# Cavity depth and pattern density from residual layers in thermal imprint

## Statement

A stamp carries pillars of height $d$ on a flat base, so $d$ is also the depth of the connected cavity between them. In the sparse field the pillars cover a known area fraction $f$. In a second field of the same stamp they cover an unknown fraction $g$. Each field is pressed separately into a polymer film of initial thickness $h_0$. The residual layers left under the pillar tops are $u$ in the sparse field and $v$ in the second field:

$$u=h_0-(1-f)\,d,\qquad v=h_0-(1-g)\,d,\qquad v-u=(g-f)\,d .$$

Let $N$ films be measured, and let a bar denote the mean over them. With

$$A=\overline{h_0-u},\qquad B=\overline{h_0-v},\qquad \rho=\frac{B}{A},$$

the two unknowns are

$$\boxed{\,d=\frac{A}{1-f},\qquad g=1-(1-f)\,\rho\,}$$

Let $s_0$ be the standard uncertainty of one reading of $h_0$, $s_r$ that of one reading of $u$ or $v$, and $s_f$ that of $f$. To first order in the errors,

$$\sigma_d^2=\frac{s_0^2+s_r^2}{N(1-f)^2}+\frac{d^2s_f^2}{(1-f)^2},$$

$$\sigma_g^2=\frac{s_0^2(1-\rho)^2+s_r^2(1+\rho^2)}{N d^2}+\rho^2 s_f^2 .$$

**Premises.**

- The polymer is incompressible, and all thicknesses refer to the same temperature and density.
- The cavities fill completely, and no polymer crosses the edge of a field.
- The stamp is rigid within each field. Pillar sides are vertical, and pillar tops and cavity floor are parallel to the substrate.
- Both fields have the same $d$ and, on a given film, meet the same $h_0$.
- Errors of different readings are independent with zero mean, and they are independent of the error of $f$.

## Problem

The sparse field has pillars covering a fraction $f=$ 0.05 of its area, with standard uncertainty $s_f=$ 0.005. Four films of different thickness are imprinted with both fields. The readings below are made for this exercise and rounded to whole nanometres.

| Film | $h_0$ (nm) | $u$, sparse field (nm) | $v$, second field (nm) |
|---|---:|---:|---:|
| 1 | 212 | 37 | 97 |
| 2 | 240 | 68 | 125 |
| 3 | 270 | 95 | 153 |
| 4 | 300 | 127 | 187 |

The standard uncertainties, rounding included, are $s_0=$ 1.5 nm and $s_r=$ 1 nm; they too are set for the exercise. Find the cavity depth $d$ and the pillar coverage $g$ of the second field, with their uncertainties.

## Answer

The mean thickness differences are $A=$ 173.75 nm and $B=$ 115.00 nm, so $\rho=$ 0.6619. The boxed formulas give

$$d=182.9\ \text{nm},\qquad g=0.371.$$

The two sources of error contribute as follows; the last column is the root of the sum of squares.

| Quantity | From thickness readings | From $f$ | Total |
|---|---:|---:|---:|
| $\sigma_d$ (nm) | 0.95 | 0.96 | 1.4 |
| $\sigma_g$ | 0.0036 | 0.0033 | 0.0049 |

The errors of $d$ and $g$ are correlated, with coefficient 0.46. The step between the residual layers is $v-u=$ 58.8 nm, with standard uncertainty 0.71 nm.

## Proof of the residual-layer formula

Let a field have area $S$ and pillar coverage $f$. Before imprint the polymer volume is $Sh_0$. After complete filling, the polymer has height $u$ under the pillar tops, which occupy the area $fS$. It has height $u+d$ in the cavity, which occupies $(1-f)S$. Equal volumes require

$$Sh_0=fS\,u+(1-f)S\,(u+d)=S\,[\,u+(1-f)d\,].$$

Division by $S$ gives $u=h_0-(1-f)d$. The shape and arrangement of the pillars enter through $f$ alone. The same balance with $g$ in place of $f$ gives $v$, and subtraction gives $v-u=(g-f)d$.

Since $u$ cannot be negative, complete filling of the sparse field requires $h_0\ge(1-f)d$. The second field requires $h_0\ge(1-g)d$. Here $g>f$, so the sparse field sets the stricter condition.

## Proof of the inversion

For film $i$, form the two differences

$$a_i=h_{0,i}-u_i,\qquad b_i=h_{0,i}-v_i .$$

The model predicts the same pair for every film: $a_i=(1-f)d$ and $b_i=(1-g)d$. The differences from the sparse field alone determine the product $(1-f)d$, and they cannot separate its factors. The known value of $f$ separates them. The second field then supplies $g$.

The two differences share the reading of $h_0$, so their errors are correlated. Their covariance matrix is

$$C=\begin{pmatrix}s_0^2+s_r^2&s_0^2\\ s_0^2&s_0^2+s_r^2\end{pmatrix}.$$

Write $y_i=(a_i,b_i)^T$ and $\mu=((1-f)d,\,(1-g)d)^T$. Weighted least squares minimises

$$Q=\sum_{i=1}^{N}(y_i-\mu)^T C^{-1}(y_i-\mu).$$

Setting the gradient with respect to $\mu$ to zero gives $C^{-1}\sum_i(y_i-\mu)=0$. As $C^{-1}$ is invertible, $\mu$ is the mean of the $y_i$, namely $(A,B)^T$. This is the minimum because $C^{-1}$ is positive definite. The correlation therefore leaves the best-fit values equal to the plain means. At fixed $f$,

$$(1-f)d=A,\qquad (1-g)d=B.$$

The first equation gives $d$. Dividing the second by the first gives $1-g=(1-f)B/A$, which completes the boxed result.

## Consistency of the four films

The sum and difference of $a_i$ and $b_i$ have uncorrelated errors, with variances $2(2s_0^2+s_r^2)$ and $2s_r^2$. In these variables the minimum of $Q$ is

$$Q_{\min}=\sum_i\left[\frac{(a_i+b_i-A-B)^2}{2(2s_0^2+s_r^2)}+\frac{(a_i-b_i-A+B)^2}{2s_r^2}\right].$$

For $N$ independent values of equal expectation and equal variance, the expected sum of squared deviations from their mean is $(N-1)$ times that variance. Each of the two terms thus contributes $N-1$, and the expected value of $Q_{\min}$ is $2(N-1)=6$. The data give $Q_{\min}=$ 5.4, which is below this expectation. The scatter between films therefore calls for no error beyond the stated ones.

The residual layers measured on the four films are compared with the fitted lines $u=h_0-A$ and $v=h_0-B$, plotted against the initial thickness with $A=$ 173.75 nm and $B=$ 115.00 nm held fixed. The readings of both fields follow lines of unit slope, separated by the constant step $A-B=$ 58.8 nm.

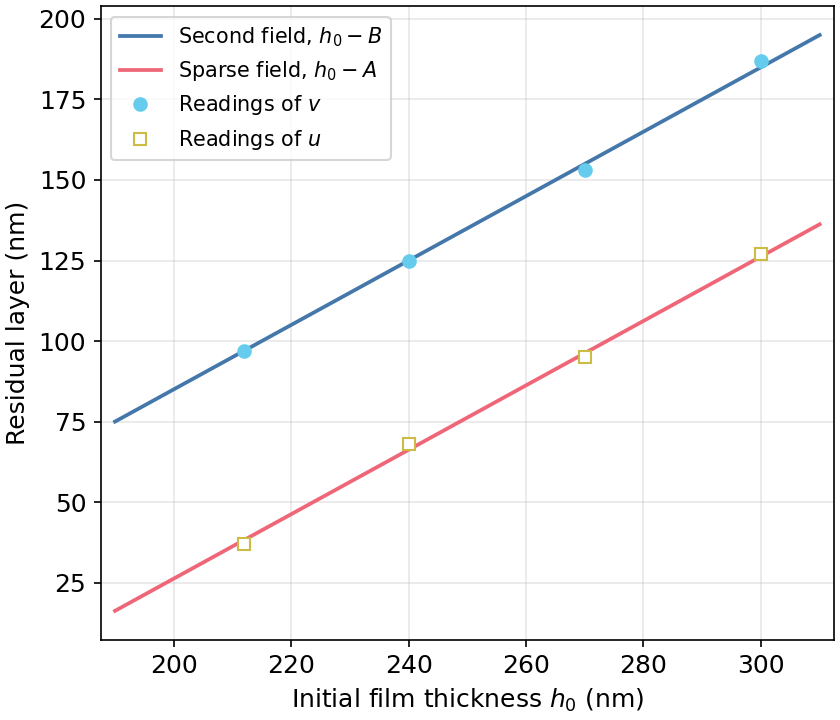

## Proof of the error formulas

Averaging over $N$ films divides the covariance matrix by $N$:

$$\operatorname{Var}A=\operatorname{Var}B=\frac{s_0^2+s_r^2}{N},\qquad \operatorname{Cov}(A,B)=\frac{s_0^2}{N}.$$

The differentials of the boxed formulas are

$$\delta d=\frac{\delta A}{1-f}+\frac{d}{1-f}\,\delta f,$$

$$\delta g=\frac{\rho\,\delta A-\delta B}{d}+\rho\,\delta f .$$

The second line uses $(1-f)/A=1/d$. Squaring the first line and taking the expectation gives $\sigma_d^2$ directly. For $g$, the thickness readings contribute

$$\frac{\rho^2\operatorname{Var}A+\operatorname{Var}B-2\rho\operatorname{Cov}(A,B)}{d^2}
=\frac{s_0^2(1-\rho)^2+s_r^2(1+\rho^2)}{Nd^2}.$$

Adding $\rho^2s_f^2$ gives $\sigma_g^2$. The product of the two differentials gives the covariance

$$\operatorname{Cov}(d,g)=\frac{\rho(s_0^2+s_r^2)-s_0^2}{N d(1-f)}+\frac{\rho\, d\, s_f^2}{1-f}.$$

Division by $\sigma_d\sigma_g$ gives the correlation coefficient in the answer.

## Consequences

**The step is independent of the assumed coverage.** Substituting the boxed formulas gives

$$(g-f)d=A-B=\overline{v-u}.$$

Both $f$ and the readings of $h_0$ drop out. The variance is $2s_r^2/N$, which gives the uncertainty of the step quoted above. Computing it from $\sigma_d$ and $\sigma_g$ as if $d$, $g$ and $f$ were independent would omit their covariances.

**The least film thickness is also independent of the assumed coverage.** Filling both fields requires $h_0\ge(1-f)d=A$. The estimate of this limit is 173.8 nm, with standard uncertainty 0.90 nm. At the limit the sparse field has no residual layer, while the second field retains the full step $A-B$.

**A common scale error changes the depth but not the coverage.** A constant added to every reading of $h_0$, $u$ and $v$ cancels in $A$ and $B$, so it changes neither $d$ nor $g$. A common factor $k$ on every reading multiplies $A$ and $B$ by $k$. It then multiplies $d$ by $k$ and leaves $g$ unchanged.

**A sparse field determines depth better than coverage.** At fixed $A$, the relation $(1-f)d=A$ gives

$$\frac{\delta d}{d}=\frac{f}{1-f}\,\frac{\delta f}{f}.$$

For this field the factor $f/(1-f)$ is 0.053, so a relative error of $f$ reaches $d$ strongly reduced. If $d$ were known and $f$ sought, the inverse factor $(1-f)/f=$ 19 would multiply the relative error of $d$.